When the nucleation rate of ferroelectric domains stops falling on cooling, there are two candidate causes. The polarisation may be tunnelling through the barrier, or the sample may have lost thermal contact and stayed warmer than its thermometer. Changing the atomic mass can separate them.

A thermal exponent is $B=U_b/k_BT$, with $U_b$ the energy of the critical nucleus at rest, and contains no inertia. A tunnelling exponent is an action: in a fixed potential its cold limit grows as $\sqrt m$, where $m$ is the mass of the polar mode per cell. The figure applies both rules to a model nucleus with a barrier of 10.5 meV, held by the field just below its switching limit. The tunnelling curves follow semiclassical exponents without friction. The grey points assume purely thermal nucleation in a sample that stops cooling at 6.65 K, a temperature chosen to imitate the plateau of the lighter material.

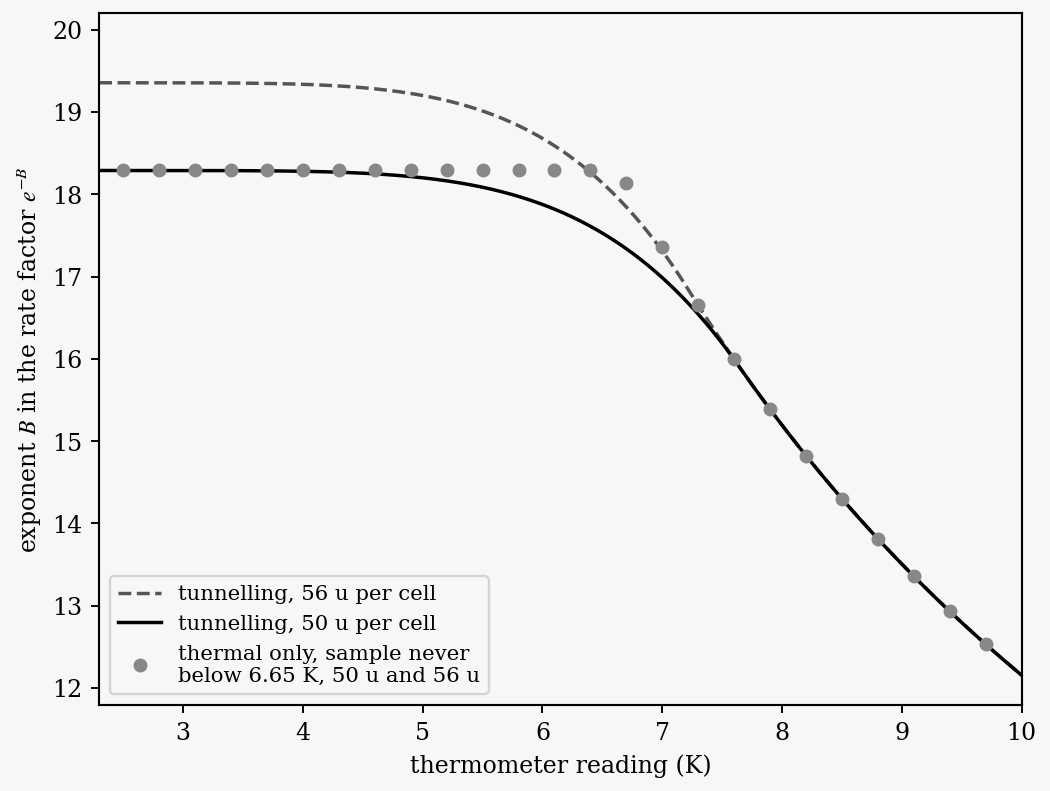

Compare the points with the solid curve first. They share a plateau and a warm branch, and differ only around the bend. That difference is weak evidence, because a real loss of thermal contact would be gradual and could round the corner of the points. The dashed curve supplies the missing test. Raising $m$ from 50 to 56 u multiplies the cold tunnelling exponent by $\sqrt{56/50}=1.058$. Take 5.8 % of the solid plateau's height and check it against the gap at the left edge: the heavier material should nucleate more slowly by a factor of nearly three. For the warm sample the same grey points serve both masses.

The measurement therefore needs two samples and three steps.

1. **Match the barriers.** Zero-point motion depends on mass and shifts the switching field, so equal applied fields do not guarantee equal barriers. Well above the temperature where the dashed and solid curves merge, adjust the field on one sample until both rates have the same thermal activation energy. Record the ratio of the rates, light to heavy; it contains any difference in the number of nucleation sites.

2. **Cool at these fields.** Measure the ratio again where both tunnelling curves are flat. There a small thermometer error hardly matters.

3. **Divide the cold ratio by the warm one.** The site numbers cancel. The exponents predict nearly three for tunnelling and one for a warm sample, provided that both samples stop cooling at the same temperature.

That last condition needs its own control. On the thermal branch, a change of one unit in $B$ takes only about 0.4 K near 7 K, so two samples stuck at unequal temperatures could imitate the isotope effect. Put a small heater on each film and, at 8 K, choose the power that raises its nucleation rate by 20 %. Apply the same power in the cold. A film stuck near 6.65 K should respond at least as strongly, because the thermal branch is steeper there; a cold, tunnelling film sits on a plateau and hardly responds. Mass-dependent prefactors, absent from the plotted exponents, must be included before the measured ratio is compared closely with three.